# Island density under short deposition pulses

**Result under comment.** Atoms arrive in equal pulses of $I$ monolayers. Two adatoms that meet form a stable island, so the critical nucleus is one atom. If each pulse is much shorter than the adatom lifetime, and if all adatoms are captured before the next pulse, the island density per site at low coverage $\theta$ is

$$N\simeq\sqrt{I\theta}\qquad(\theta\gg I).$$

The diffusivity is absent. Continuous deposition at flux $F$ gives instead

$$N_c\simeq\left(\frac{3F\theta}{sD}\right)^{1/3},$$

with $s$ the capture number. The comments below supply the premises and the steps for both formulas.

## Comment 1: what the symbols count

All densities are numbers per adsorption site. The adatom density is $n$, the island density is $N$, and one monolayer is one atom per site. A pulse of $I$ monolayers therefore adds $I$ to $n$. The coverage $\theta$ is the total deposited amount, so $\theta=kI$ after $k$ pulses.

The flux $F$ is in monolayers per second. The quantity $D$ is the surface diffusion coefficient divided by the area of one site, and has the unit $\mathrm{s^{-1}}$. The capture number $s$ is dimensionless.

## Comment 2: the premises behind "one-atom critical nucleus"

The model is a mean-field model with these premises:

- Adatoms are spread uniformly and do not desorb.
- Islands do not move, dissolve or coalesce.
- Every atom lands on bare substrate.
- One constant $s$ describes both the meeting of two adatoms and the capture of an adatom by an island.

The islands are one layer high, so they cover at most a fraction $\theta$ of the sites. The third premise thus neglects at most a fraction $\theta$ of the arriving atoms, and this is what "low coverage" means here.

The convention for $s$ is that pairs form at the rate $sDn^2$ per site. Between pulses,

$$\frac{dN}{dt}=sDn^2,\qquad \frac{dn}{dt}=-2sDn^2-sDnN .$$

The factor 2 stands in the second equation because a new island consumes two adatoms. The last term is capture by existing islands, which consumes one adatom and creates no island. Had the pair rate been defined with another prefactor, the final formula would change with it; Comment 10 gives the rule.

## Comment 3: "shorter than the adatom lifetime" as an inequality

The loss rate per adatom is $sD(2n+N)$, and the adatom lifetime is its inverse. Let a pulse last a time $\tau_p$ and let it begin with no adatoms and with $N_0$ islands.

Suppose $a$ new islands per site have formed at some moment of the pulse. They hold at least $2a$ atoms per site, so $n\le I-2a$ and

$$2n+N\le 2(I-2a)+N_0+a\le 2I+N_0 .$$

The fraction of the pulse lost before the pulse ends is therefore at most $sD(2I+N_0)\tau_p$. The premise is that this number is much smaller than 1. In the limit where it vanishes, the state at the end of the pulse is $n=I$, $N=N_0$. The number of islands formed during the pulse vanishes too, since it is at most half the number of adatoms lost.

## Comment 4: one pulse can be solved in closed form

The two rate equations are nonlinear, but two combinations make them simple. Take the total number of separate objects and the adatoms' share in it:

$$m=n+N,\qquad f=\frac{n}{m}.$$

Adding the rate equations gives

$$\frac{dm}{dt}=-sDn^2-sDnN=-sDn\,m .$$

For the share,

$$\frac{df}{dt}=\frac{1}{m}\frac{dn}{dt}-\frac{n}{m^2}\frac{dm}{dt}
=\frac{-sDn(2n+N)+sDn^2}{m}=-sDn .$$

Hence $d(\ln m)/dt=df/dt$, and

$$\ln m-f=\text{constant during the capture stage.}$$

Both quantities run down on the same clock, $sDn\,dt$. The clock rate contains $D$, while the path from the initial to the final state does not. This is the point at which the diffusivity leaves the problem.

## Comment 5: the adatoms do run out, and how fast

The conserved quantity is useful at the end of the capture stage if $n$ tends to zero there. At the start $m_0=N_0+I$ and $f_0=I/(N_0+I)\le1$. Because $f\ge0$,

$$\ln m=\ln m_0-(f_0-f)\ge\ln m_0-1,$$

so $m\ge m_0/e\ge I/e$. The loss rate per adatom is $sD(2n+N)\ge sDm$. With time $t$ counted from the pulse,

$$n\le I\exp\!\left(-\frac{sDI\,t}{e}\right).$$

The adatom density thus tends to zero, even for the first pulse, which meets no island at all. If pulses follow each other at intervals $t_r$, complete capture is ensured by

$$\frac{sDI\,t_r}{e}\gg1 .$$

## Comment 6: the pulse map

At the end of the capture stage $f=0$ and $m=N_1$, the new island density. Equating $\ln m-f$ at the start and the end gives

$$N_1=(N_0+I)\exp\!\left(-\frac{I}{N_0+I}\right).$$

The first pulse, with $N_0=0$, leaves $N_1=I/e$. As it has deposited $I$ atoms per site, the mean island then holds $e$ atoms.

Measure the island density in units of the pulse, $x=N/I$. With $x_k$ the value after $k$ pulses,

$$x_{k+1}=g(x_k),\qquad g(x)=(x+1)e^{-1/(x+1)},\qquad x_0=0 .$$

Neither $I$ nor $D$ occurs in this recursion, so $x_k$ depends on the number of pulses alone. The limit of many pulses is compatible with low coverage: one lets $k=\theta/I$ grow by making $I$ small at fixed $\theta$, while keeping the intervals long enough for complete capture.

## Comment 7: where the square root comes from

Expand the map for $N_0\gg I$. With $y=x+1$,

$$ye^{-1/y}=y-1+\frac{1}{2y}-\dots,$$

so to leading order a pulse adds

$$N_1-N_0\simeq\frac{I^2}{2N_0}.$$

The numerator is quadratic because an island needs two adatoms of the same pulse. The denominator expresses competition: existing islands remove adatoms before they can meet. Multiplying by $2N_0$ shows that $N^2$ grows by $I^2$ per pulse. After $k$ pulses this suggests $N^2\simeq kI^2=I\theta$.

This argument uses $N\gg I$, a condition that the early pulses do not meet. The next two comments close the gap with bounds that include every pulse from the first.

## Comment 8: the square root is an upper bound

Put $z=1/(x_k+1)$, so that $0<z\le1$. Taylor's theorem with remainder gives, for $z>0$,

$$e^{-2z}<1-2z+2z^2 .$$

Multiply by $(x_k+1)^2=1/z^2$:

$$x_{k+1}^2<(x_k+1)^2-2(x_k+1)+2=x_k^2+1 .$$

Starting from $x_0=0$ and adding up the steps yields $x_k^2<k$, that is,

$$x_k<\sqrt{k}\qquad(k\ge1).$$

## Comment 9: a lower bound that follows it closely

The claim is

$$x_k>\sqrt{k}-\tfrac32\qquad(k\ge1).$$

**Start.** For $k=1$ and $k=2$ the right side is negative and $x_k$ is positive. For $k=3$, note that $e^{-z}>1-z$ for $z>0$, which gives $g(x)>x$, so the sequence increases. Then $x_3>x_1=1/e>1/3$, while $\sqrt3-3/2<1/3$.

**Step.** Let the claim hold for some $k\ge3$, and set $y=\sqrt{k}-1/2$, so that $y>1$. The function $g$ increases with its argument, because the derivative of $ye^{-1/y}$ is $(1+1/y)e^{-1/y}>0$. Therefore

$$x_{k+1}>g\!\left(\sqrt{k}-\tfrac32\right)=ye^{-1/y}>y-1+\frac{1}{2y}-\frac{1}{6y^2}.$$

The last inequality is Taylor's theorem again, now stopped after the cubic term of $e^{-z}$, with $z=1/y$. Next,

$$\frac{1}{2y}-\frac{1}{6y^2}-\frac{1}{2y+1}=\frac{y-1}{6y^2(2y+1)}>0 .$$

Since $2y+1=2\sqrt{k}$, this gives

$$x_{k+1}>\sqrt{k}-\tfrac32+\frac{1}{2\sqrt{k}}>\sqrt{k+1}-\tfrac32 .$$

The final inequality follows from $\left(\sqrt{k}+\frac{1}{2\sqrt{k}}\right)^2=k+1+\frac{1}{4k}>k+1$. The induction is complete.

**Conclusion.** Restore $N=Ix_k$ and $k=\theta/I$:

$$\boxed{\;\sqrt{I\theta}-\tfrac32 I<N<\sqrt{I\theta}\;}$$

Dividing by $\sqrt{I\theta}$ shows that the relative error of $N\simeq\sqrt{I\theta}$ is less than $\frac32\sqrt{I/\theta}$. This is the meaning of the condition $\theta\gg I$. The formula approaches the density of the model from above.

The atoms per island follow at once. All deposited atoms sit in islands after capture, so the mean size is $\theta/N=k/x_k$. It exceeds $\sqrt{k}$ and tends to $\sqrt{k}$ in ratio as $k$ grows.

## Comment 10: the prefactor contains a premise about capture

The prefactor 1 rests on equal capture numbers. Let pairs form with capture number $s_1$ instead, while islands keep $s$, and write $q=s_1/s$. Division of the two rate equations removes time:

$$\frac{dN}{d(-n)}=\frac{qn}{2qn+N}.$$

During one capture stage $N$ lies between $N_0$ and $N_0+I/2$, and $n$ lies between $0$ and $I$. Integration over $n$ then encloses the gain $\Delta N$ for $N_0>0$:

$$\frac{qI^2}{2\left(N_0+I/2+2qI\right)}\le\Delta N\le\frac{qI^2}{2N_0}.$$

The lower bound prevents $N/I$ from levelling off at a finite value as $k$ grows, since the gain would then stay above a positive number. So $N_0/I$ grows without limit, both bounds approach $qI^2/(2N_0)$, and the gain of $N^2$ per pulse tends to $qI^2$. The average of these gains has the same limit, by Cesàro's theorem. Hence

$$N\simeq\sqrt{\frac{s_1}{s}\,I\theta}.$$

The exponent survives the change, and so does the absence of $D$, provided that $s_1/s$ does not depend on $D$. For $s_1=s$ the earlier prefactor returns.

## Comment 11: "independent of diffusivity" has a window

Comment 3 limits $D$ from above and Comment 5 limits it from below. Up to coverage $\theta$ the island density stays below $\sqrt{I\theta}$, so both premises hold for all pulses if

$$\frac{e}{sI\,t_r}\ll D\ll\frac{1}{s\left(2I+\sqrt{I\theta}\right)\tau_p}.$$

Within this window a change of temperature that acts through $D$ leaves $N$ unchanged. What does change $N$ is the pulse size. At fixed $\theta$, a pulse of one quarter the size gives one half the island density, as long as the premises remain satisfied.

## Comment 12: the continuous case, including its hidden limit

With steady flux $F$ the equations are

$$\frac{dn}{dt}=F-2sDn^2-sDnN,\qquad\frac{dN}{dt}=sDn^2 .$$

The short route sets $n=F/(sDN)$, inserts it into the second equation and integrates. The reason why this is permitted appears in scaled variables. Let

$$\varepsilon=\sqrt{\frac{F}{sD}},\quad n=\varepsilon\eta,\quad N=\varepsilon\nu,\quad T=t\sqrt{FsD}=\frac{\theta}{\varepsilon}.$$

A prime denotes $d/dT$, and

$$\eta'=1-2\eta^2-\eta\nu,\qquad\nu'=\eta^2,\qquad\eta(0)=\nu(0)=0 .$$

1. **The island density grows without bound.** If $\nu$ stayed below some $B$, then $\eta'\ge1-2\eta^2-B\eta$ would keep $\eta$ above a positive value at late times. Then $\nu'=\eta^2$ would carry $\nu$ past $B$, a contradiction.
2. **The adatom density vanishes.** From $\eta'\le1-\eta\nu$ and $\nu\to\infty$ it follows that $\eta\to0$.
3. **Arrival balances capture.** The product $w=\eta\nu$ obeys $w'=\nu(1-2\eta^2-w)+\eta^3$. The factor $\nu$ grows without bound and $\eta$ vanishes, so $w$ is driven to 1. In the original variables this reads $n\simeq F/(sDN)$.
4. **The cube grows steadily.** $(\nu^3)'=3\nu^2\eta^2=3w^2\to3$, hence $\nu^3/T\to3$.

Returning to the original variables,

$$N_c^3\simeq3\varepsilon^3T=3\varepsilon^2\theta=\frac{3F\theta}{sD}.$$

The condition is $T\gg1$, or $\theta\gg\sqrt{F/(sD)}$.

## Comment 13: how the two formulas fit together

Compare both modes at the same mean flux, $F=I/t_r$. Dividing the formulas gives

$$\frac{N}{N_c}=\frac{(I\theta)^{1/2}}{(3I\theta/(sDt_r))^{1/3}}=\left(\frac{sDN\,t_r}{3}\right)^{1/3},\qquad N=\sqrt{I\theta}.$$

The product $sDN\,t_r$ is the interval between pulses in units of the capture time $1/(sDN)$. When capture is complete this product is large, so pulses produce more islands than a steady flux of the same mean.

This also settles an apparent contradiction. For $I\to0$ the pulse formula tends to zero, yet very small and frequent pulses should act as a steady flux. At fixed $F$ the interval $t_r=I/F$ shrinks together with $I$. The product $sDN\,t_r$ then falls as $I^{3/2}$, and the premise of complete capture is lost before the limit is reached. The two formulas cross where $sDN\,t_r=3$.

## Comment 14: numbers for pulsed Fe on Cu(111)

Take a model of pulsed laser deposition of Fe on Cu(111) that obeys the premises of Comment 2. The given conditions are a pulse size $I$ of 2.5 × 10⁻⁴ monolayers, a pulse duration of 10⁻⁶ s, an interval of 1 s and a final coverage of 0.1 monolayers. The surface parameters are assumed: $D$ = 10⁵ $\mathrm{s^{-1}}$, $s$ = 3 and an area of 0.055 nm² per site. The results are those of the model.

**Premises.** The window of Comment 11 extends from 3620 $\mathrm{s^{-1}}$ to 6.06 × 10⁷ $\mathrm{s^{-1}}$, and the assumed $D$ lies inside it. At most a fraction 0.00165 of a pulse is captured before the pulse ends. The exponent $sDIt_r/e$ that governs the capture between pulses is 27.6.

**Pulsed deposition.** The coverage is reached after 400 pulses. The formula gives

$N\simeq\sqrt{I\theta}$ = 0.00500 islands per site,

and the bounds of Comment 9 place the density of the model between 0.00462 and 0.00500. With the assumed site area, the formula corresponds to 9.09 × 10¹² islands per cm². The square root of the area per island is 3.32 nm.

**Continuous deposition.** The same mean flux is 2.50 × 10⁻⁴ monolayers per second. The condition of Comment 12 is met, with $T$ = 3460, and the formula gives

$N_c$ = 6.30 × 10⁻⁴ islands per site.

The ratio of the two formulas is 7.94. Even with the lower bound for the pulsed density it is 7.34, so in this model the pulses raise the island density at equal coverage and equal mean flux.

The plot below shows both formulas against $D$ at equal mean flux, with $\theta$ = 0.1 monolayers, $I$ = 2.5 × 10⁻⁴ monolayers, $t_r$ = 1 s, $\tau_p$ = 10⁻⁶ s and $s$ = 3 held fixed. The pulsed density is a horizontal line, while the continuous one falls as $D^{-1/3}$, so the gap between them widens with $D$. The vertical lines mark the limits of the window of Comment 11, and the pulse formula is justified only well inside them.

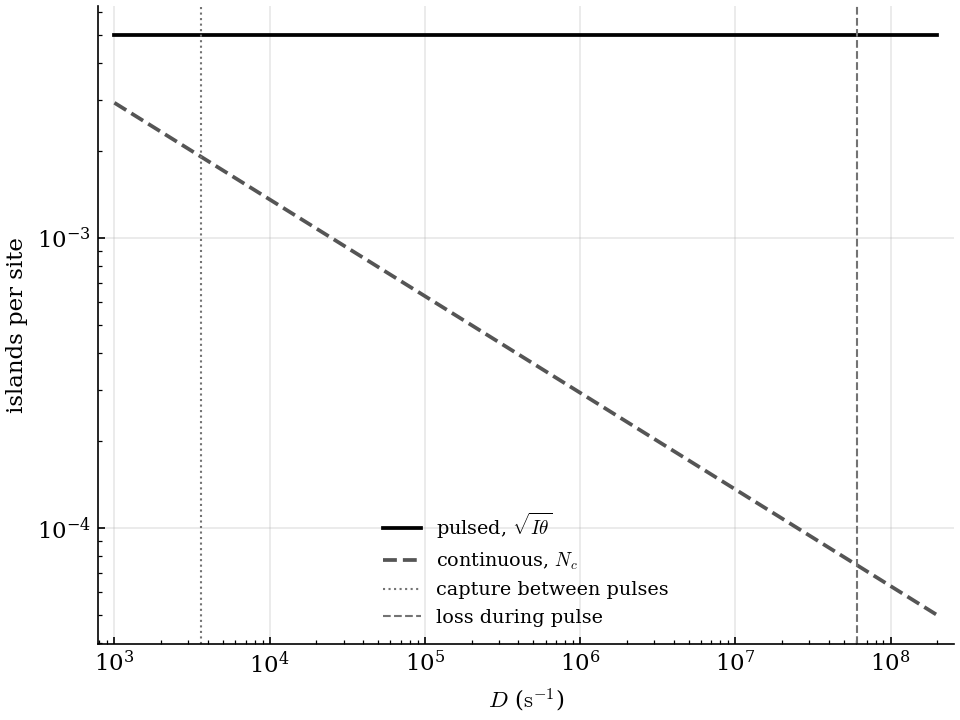

